Galvanic acceleration of a Ge island on p⁺ Si: limits and scaling

1. Premises

Flat Ge or SiGe islands cover a fraction f of a p⁺ Si surface in an oxidising acid. The model assumes:

• The state is steady, with no external current and uniform current densities on each material.
• The islands dissolve and the silicon does not.
• Oxidant is reduced on both, k times faster on silicon at equal potential, and at first order in its surface concentration.
• Both reactions follow Tafel laws without back reaction. The anodic and cathodic slopes per decade, ba and bc, are positive, and β = b/ln 10.
• A planar diffusion layer has limiting current density iL and a laterally uniform ratio θ of surface to bulk concentration.
• Junction and electrolyte form one lumped resistance, whose product with the island area is r.

Let i₁ be the etch current density of uncoupled island material at θ = 1, and η the shift of the island's interfacial potential from that state. On the island,

ia = i₁ exp(η/βa), ic = i₁θ exp(−η/βc).

The net current density j = ia − ic crosses the resistance, so the silicon's interfacial potential is shifted by η + rj.

2. Dimensional analysis

Predict: how many dimensionless parameters fix the acceleration G = ia/i₁?

The seven quantities f, k, βa, βc, i₁, iL and r contain two independent dimensions, voltage and current density. Five groups remain:

f, k, m = βa/βc, D = i₁/iL, w = ri₁/βc.

Charge conservation requires fj = (1 − f)k ic exp(−rj/βc). Oxidant supply requires f ia = iL(1 − θ). With J = j/i₁, s = k(1 − f)/f and exp(−η/βc) = G^(−m),

J = G − θG^(−m) = sθG^(−m) exp(−wJ), θ = 1 − fDG. (1)

3. Kinetic control: D = w = 0

Predict: for k = 1, does halving f double the etch rate?

Equation (1) becomes G^(1+m) = 1 + s, with solution

G₀ = (1 + s)^γ, γ = 1/(1 + m) = bc/(ba + bc).

For k = 1 we have 1 + s = 1/f, so

ia = i₁ f^[−bc/(ba + bc)]. (2)

Halving f multiplies the rate by 2^γ, less than 2, because the potential rise that speeds dissolution also slows reduction.

Expanding G₀ gives four limits:

• Small s: G₀ ≈ 1 + γs.
• Large s: G₀ ≈ s^γ(1 + γ/s).
• Small m at fixed s: G₀ ≈ (1 + s)[1 − m ln(1 + s)].
• Large m at fixed s: G₀ ≈ 1 + ln(1 + s)/m.

The area crossover is s = 1, or f = k/(1 + k), where silicon carries half the reduction. The slope crossover is m = 1, where γ = 1/2.

4. Oxidant transport: w = 0

Predict: for k = 1, does a smaller, faster anode deplete the oxidant more?

Put g = G/G₀ and δ = fDG₀. Equation (1) becomes

g^(1/γ) = 1 − δg.

Iterating once from g = 1 and from g = 1/δ gives, respectively,

G ≈ G₀(1 − γδ) for δ ≪ 1,
G ≈ [1 − δ^(−1/γ)]/(fD) for δ ≫ 1.

The leading terms cross at δ = 1. Under transport control ia tends to iL/f, so the magnitude of the area exponent becomes 1.

For k = 1, δ = D f^(1−γ), which falls as f falls. Depletion weakens because the total current falls even though the local current rises. A crossover exists if D > 1, at f = D^(−1/(1−γ)).

5. Ohmic drop: D = 0

Predict: does the power law survive as f → 0 at fixed r?

Equation (1) now reads

G^(1/γ) − 1 = s exp(−wJ). (3)

For small w, insert the zeroth-order value J = G₀s/(1 + s) on the right and expand:

G ≈ G₀[1 − γwG₀s²/(1 + s)²].

For large w at fixed s, J tends to zero. Both J and the left side of (3) then equal (G − 1)/γ to first order, so J ≈ s exp(−wJ). With the Lambert function W, defined by W(x) exp W(x) = x,

G ≈ 1 + γW(ws)/w.

The island decouples as w → ∞.

For s → ∞ at fixed w, G grows without bound, so J approaches G and the 1 in (3) drops out. Raising (3) to the power γ gives G exp(γwG) ≈ s^γ, hence

G ≈ W(Ω)/(γw), Ω = γw s^γ. (4)

For γw ≪ 1 the crossover lies at Ω ≈ 1, where G ≫ 1 as (4) requires. Differentiating (4) gives the local exponent

d ln G/d ln s = γ/[1 + W(Ω)].

For large Ω the power law gives way to logarithmic growth: each decade of s adds a current density approaching bc/r.

6. Numbers for a model Ge island

Assume k = 1, ba = 60 mV, bc = 120 mV, i₁ = 1 A/m², iL = 10 A/m² and r = 1 Ω cm². Assume also z = 4 electrons per dissolved atom and N = 4 × 10²² atoms per cm³. The etch rate is v = ia/(zeN), with e the elementary charge. The results belong to this model.

Then γ = 0.667, D = 0.100 and w = 0.00192. Since D < 1, no transport crossover occurs. The ohmic crossover Ω = 1 lies at f = 4.6 × 10⁻⁵.

Predict: which of the following fractions departs most from (2)?

Solving (1) numerically gives:

f = 1: G₀ = 1, G = 0.937, v = 0.0365 nm/s
f = 0.01: G₀ = 21.5, G = 20.7, v = 0.808 nm/s
f = 10⁻⁴: G₀ = 464, G = 311, v = 12.1 nm/s
f = 10⁻⁶: G₀ = 10000, G = 1490, v = 58.1 nm/s

At full coverage the deficit comes from depletion, for which the first-order estimate is G ≈ 1 − γD = 0.933. The smallest fraction departs most. It lies beyond the ohmic crossover, at Ω = 12.8, where (2) overestimates the rate by a factor of 6.72 and (4) gives G ≈ 1490.

The numerical solution of (1) stays close to the power law (2) at moderate coverage, then bends away below it as f falls through the ohmic crossover at f = 4.6 × 10⁻⁵. The curves show G against f on logarithmic axes for k = 1, γ = 0.667, D = 0.100 and w = 0.00192. Approximation (4) follows the solution on both sides of the crossover and fails only at large f, where s is no longer large.

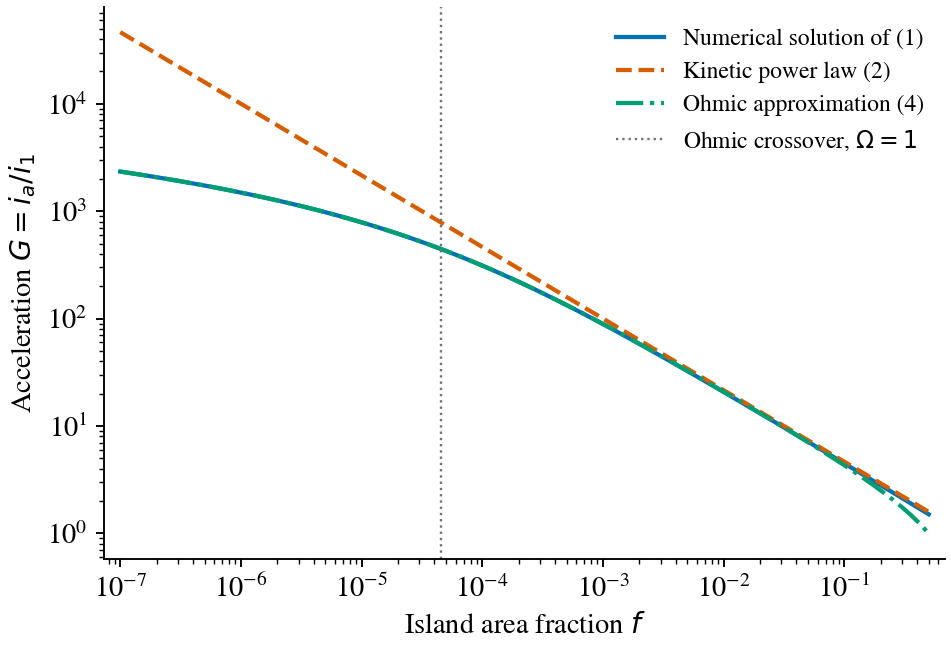

